# First spurious resonance of a stepped-impedance half-wave resonator

**Student:** A half-wave resonator at 20 GHz should have its next resonance at twice that frequency. Why would a change of line width alter the ratio?

**Lecturer:** Because the step in impedance shifts the fundamental in electrical length but leaves the next mode where it was. Take a centre section of impedance $Z_1$ and electrical length $2\theta$, with an end section of impedance $Z_2$ and electrical length $\theta$ on each side. Both outer ends are open. Define

$$K=\frac{Z_2}{Z_1},\qquad \theta=2\pi f\tau ,$$

where $\tau$ is the delay of one end section and $2\tau$ that of the centre section. The lines are lossless, and their impedances and delays do not depend on frequency. Call the lowest nonzero resonance $f_0$ and the next one $f_s$. The claim is

$$\tan^2\theta_0=K,\qquad \frac{f_s}{f_0}=\frac{\pi}{2\arctan\sqrt K},$$

with $\theta_0$ the value of $\theta$ at $f_0$, between $0$ and $\pi/2$.

**Student:** The first equation has further roots. Why isn't the spurious mode the next one, at $\theta=\pi-\theta_0$?

**Lecturer:** That equation covers one symmetry class. The other class has a root in between, as the first derivation shows.

## Route 1: standing waves and mirror symmetry

**Lecturer:** Use phasors with time factor $e^{j\omega t}$ and count current positive to the right. With $\varphi$ the phase distance to the right, the line equations are

$$\frac{dV}{d\varphi}=-jZI,\qquad \frac{dI}{d\varphi}=-\frac{jV}{Z}.$$

The mirror image of a mode is a mode at the same frequency. Their sum and difference are even and odd in voltage, and at least one of them is nonzero. Every resonance frequency therefore appears in a search through odd and even modes.

**Student:** Start with the odd ones. What happens at the centre?

**Lecturer:** The voltage vanishes there. Measure $\varphi$ from the centre, so that the step on the right lies at $\varphi=\theta$. In the end section, let $\psi$ be the phase distance still to go to the open end, where the current vanishes. Then

$$V=A\sin\varphi,\quad I=\frac{jA\cos\varphi}{Z_1}\qquad\text{(centre)},$$

$$V=B\cos\psi,\quad I=\frac{jB\sin\psi}{Z_2}\qquad\text{(end)}.$$

At the step $\varphi=\psi=\theta$, and voltage and current are continuous:

$$A\sin\theta=B\cos\theta,\qquad \frac{A\cos\theta}{Z_1}=\frac{B\sin\theta}{Z_2}.$$

Amplitudes that are not both zero require a vanishing determinant:

$$\frac{\cos^2\theta}{Z_1}-\frac{\sin^2\theta}{Z_2}=0\quad\Longrightarrow\quad\tan^2\theta=\frac{Z_2}{Z_1}=K.$$

**Student:** And the even modes? Setting input impedances against each other there, I get cotangents that blow up.

**Lecturer:** The determinant avoids that. An even mode has zero current at the centre, so in the centre section

$$V=A\cos\varphi,\qquad I=-\frac{jA\sin\varphi}{Z_1}.$$

The end section keeps its form. Continuity now reads

$$A\cos\theta=B\cos\theta,\qquad -\frac{A\sin\theta}{Z_1}=\frac{B\sin\theta}{Z_2},$$

and the determinant vanishes when

$$\left(\frac1{Z_1}+\frac1{Z_2}\right)\sin\theta\cos\theta=0\quad\Longrightarrow\quad\sin2\theta=0.$$

The bracket is positive, so the even modes lie at $\theta=\pi/2,\ \pi,\dots$, whatever the value of $K$.

**Student:** At $\theta=\pi/2$ the first continuity condition reads $0=0$. Is that a real mode or an artefact?

**Lecturer:** It is a real mode. The voltage is zero at the step on both sides, and the current condition fixes $B=-KA$. All the line equations and boundary conditions hold with nonzero amplitudes.

Now put the roots in order. Since $0<\theta_0<\pi/2$,

$$\theta_0<\frac{\pi}{2}<\pi-\theta_0<\pi .$$

The fundamental is odd and the first spurious mode is even. Frequency is proportional to $\theta$, hence

$$\frac{f_s}{f_0}=\frac{\pi/2}{\theta_0}=\frac{\pi}{2\arctan\sqrt K}.$$

## Route 2: travelling waves and a hop matrix

**Student:** You put the symmetry in by hand. Can you get the same spectrum without sorting modes into odd and even?

**Lecturer:** Yes, by following waves from step to step. Let a wave in a line of impedance $Z_a$ meet a line of impedance $Z_b$, with voltage reflection $\Gamma$ and voltage transmission $T$. Continuity gives

$$1+\Gamma=T,\qquad \frac{1-\Gamma}{Z_a}=\frac{T}{Z_b}\quad\Longrightarrow\quad \Gamma=\frac{Z_b-Z_a}{Z_b+Z_a}.$$

Measure each wave by its voltage amplitude divided by the square root of its line impedance. Reflection is unchanged by this scaling, and transmission becomes the same in both directions. With

$$\rho=\frac{K-1}{K+1},\qquad u=\frac{2\sqrt K}{K+1},\qquad \rho^2+u^2=1,$$

a wave arriving from the centre is reflected with $+\rho$, one arriving from an end section with $-\rho$, and both are transmitted with $u$.

**Student:** The sections have different lengths. Don't you need several phase factors?

**Lecturer:** One is enough. A wave sent into an end section travels $\theta$ out, is reflected at the open end with voltage coefficient $+1$, and travels $\theta$ back. A wave sent into the centre section travels $2\theta$ to the other step. So each wave that leaves a step next meets a step after phase $2\theta$.

Let $a$ and $d$ be the waves leaving the steps into the left and right end sections. Let $p$ leave the left step to the right through the centre, and $q$ leave the right step to the left. Arriving amplitudes carry the factor $e^{-2j\theta}$. With $\lambda=e^{2j\theta}$, a steady oscillation obeys

$$\lambda\begin{pmatrix}a\\p\\q\\d\end{pmatrix}=
\begin{pmatrix}-\rho&0&u&0\\u&0&\rho&0\\0&\rho&0&u\\0&u&0&-\rho\end{pmatrix}
\begin{pmatrix}a\\p\\q\\d\end{pmatrix}.$$

**Student:** That is a quartic in $\lambda$. Does it factor?

**Lecturer:** It does. For real $\theta$ we have $|\lambda|=1$, while $|\rho|<1$, so $\lambda+\rho\neq0$. The first and last rows give

$$a=\frac{u\,q}{\lambda+\rho},\qquad d=\frac{u\,p}{\lambda+\rho}.$$

Insert these into the middle rows and use $u^2+\rho^2=1$:

$$\lambda p=\frac{1+\rho\lambda}{\lambda+\rho}\,q,\qquad \lambda q=\frac{1+\rho\lambda}{\lambda+\rho}\,p.$$

If $p$ or $q$ vanished, all four amplitudes would vanish. Multiplying the two equations and dividing by $pq$ is therefore allowed:

$$\lambda^2(\lambda+\rho)^2-(1+\rho\lambda)^2=(\lambda^2-1)(\lambda^2+2\rho\lambda+1)=0.$$

**Student:** Where are the resonances in that?

**Lecturer:** The first factor gives $\lambda=\pm1$, that is $\sin2\theta=0$. Its root $\theta=0$ is a constant voltage without current and has zero frequency. Its lowest positive root is $\theta=\pi/2$. Divide the second factor by $2\lambda$:

$$\cos2\theta=-\rho\quad\Longrightarrow\quad \tan^2\theta=\frac{1-\cos2\theta}{1+\cos2\theta}=\frac{1+\rho}{1-\rho}=K.$$

The lowest positive root here is $\theta_0=\arctan\sqrt K$, below $\pi/2$, and the next is $\pi-\theta_0$, above it. The two lowest resonances are thus at $\theta_0$ and $\pi/2$, and their ratio is again

$$\frac{f_s}{f_0}=\frac{\pi}{2\arctan\sqrt K}.$$

## The microstrip on GaAs

**Student:** Put in $K=$ 1.5. Does the step help me?

**Lecturer:** It brings the spurious mode closer. The angle $\theta_0$ is 50.8°, and the four lowest modes are:

| Mode | $\theta$ | $f/f_0$ | $f$ (GHz) |
|---|---|---|---|
| fundamental, odd | $\theta_0$ | 1 | 20 |
| first spurious, even | $\pi/2$ | 1.77 | 35.5 |
| second spurious, odd | $\pi-\theta_0$ | 2.55 | 50.9 |
| third spurious, even | $\pi$ | 3.55 | 70.9 |

A uniform line has $K=1$, $\theta_0=\pi/4$ and ratio 2. Since $\arctan\sqrt K$ increases with $K$, the ratio exceeds 2 for $K<1$ and falls below 2 for $K>1$.

**Student:** What if I want the first spurious mode at 2.5 times the fundamental?

**Lecturer:** Solve the result for $K$, with $R=f_s/f_0>1$:

$$K=\tan^2\frac{\pi}{2R}.$$

This gives $K=$ 0.528, so the end sections must have the lower impedance.

The curve falls steadily as $K$ grows and crosses the uniform-line value 2 at $K=1$. It shows $f_s/f_0$ against the impedance ratio, with the delay of each end section held at half that of the centre. The vertical lines mark your microstrip at $K=$ 1.5, below the uniform-line value, and the design for a ratio of 2.5 at $K=$ 0.528, above it.

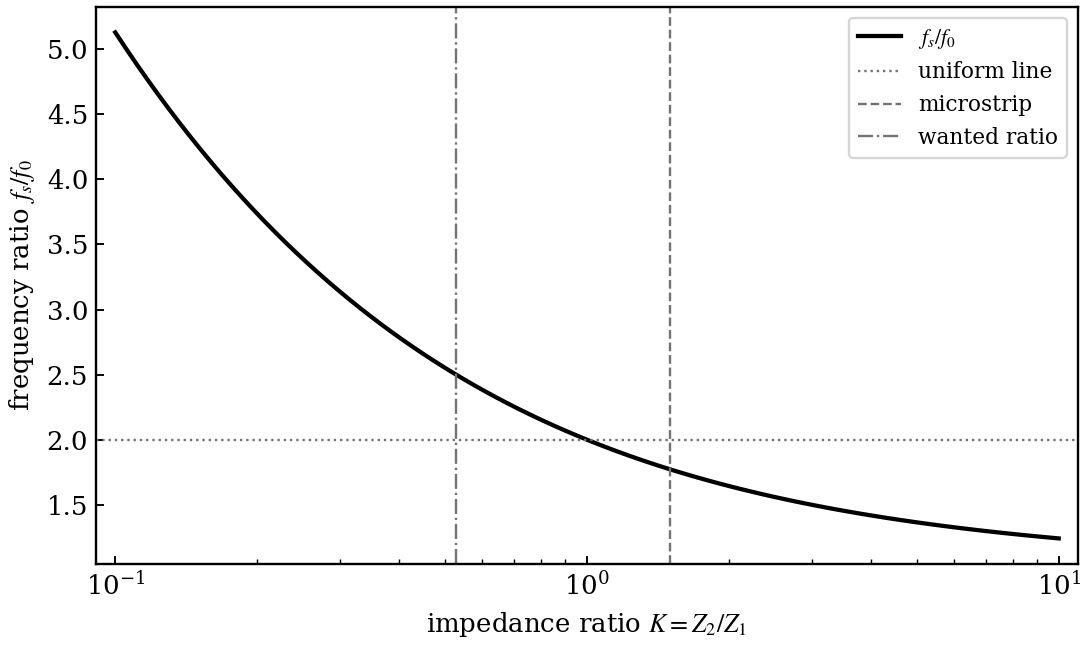

**Student:** Back to $K=$ 1.5. Do I cut each end section to half the length of the centre?

**Lecturer:** Match delays, not lengths. For a section with effective permittivity $\varepsilon_\mathrm{eff}$ the wave speed is $c/\sqrt{\varepsilon_\mathrm{eff}}$. Write

$$\varepsilon_\mathrm{eff}=1+q_i(\varepsilon_r-1),$$

with assumed filling factors $q_1=$ 0.65 for the centre and $q_2=$ 0.6 for the ends. For GaAs take the compiled static dielectric constant $\varepsilon_r=$ 12.87 at 300 K (Rakita 2019), used here as the model's substrate value at all the frequencies considered.

The delay is $\tau=\theta_0/(2\pi f_0)=$ 7.05 ps. The centre section is then $2c\tau/\sqrt{\varepsilon_{\mathrm{eff},1}}=$ 1.43 mm long, and each end section is $c\tau/\sqrt{\varepsilon_{\mathrm{eff},2}}=$ 0.742 mm long. In this model an end section is longer than half the centre section. The lengths depend on the assumed filling factors; the frequency ratio depends on $K$ alone once the delays are matched.

## What each route assumes

**Student:** If both routes give the same formula, have you proved that my circuit obeys it?

**Lecturer:** No. Both start from the same line model: no loss, constant impedances and delays, zero current at the open ends, and continuous voltage and current at the steps. The last two premises leave out fringing capacitance at the ends and extra reactance at the steps. The agreement checks the derivations, not those premises.

**Route 1** also uses mirror symmetry, to reduce the problem to one half of the resonator. The symmetry split itself does not need equal phases. If the half-centre has phase $\theta_1$ and the end section $\theta_2$, the same determinants give

$$\text{odd: }\ \sin\theta_1\sin\theta_2=K\cos\theta_1\cos\theta_2,$$

$$\text{even: }\ \cos\theta_1\sin\theta_2+K\sin\theta_1\cos\theta_2=0.$$

Setting $\theta_1=\theta_2=\theta$ turns these into $\tan^2\theta=K$ and $\sin2\theta=0$.

**Route 2** makes no parity ansatz. It needs the round trip in each end section to take as long as one pass through the centre, because that puts the single factor $\lambda$ in front of all four waves. It also describes each step by a real, frequency-independent $\rho$, with the same value at both steps.

**Student:** So both routes use equal delays to reach this formula.

**Lecturer:** Yes. Under that shared condition, both give $f_s/f_0=\pi/(2\arctan\sqrt K)$.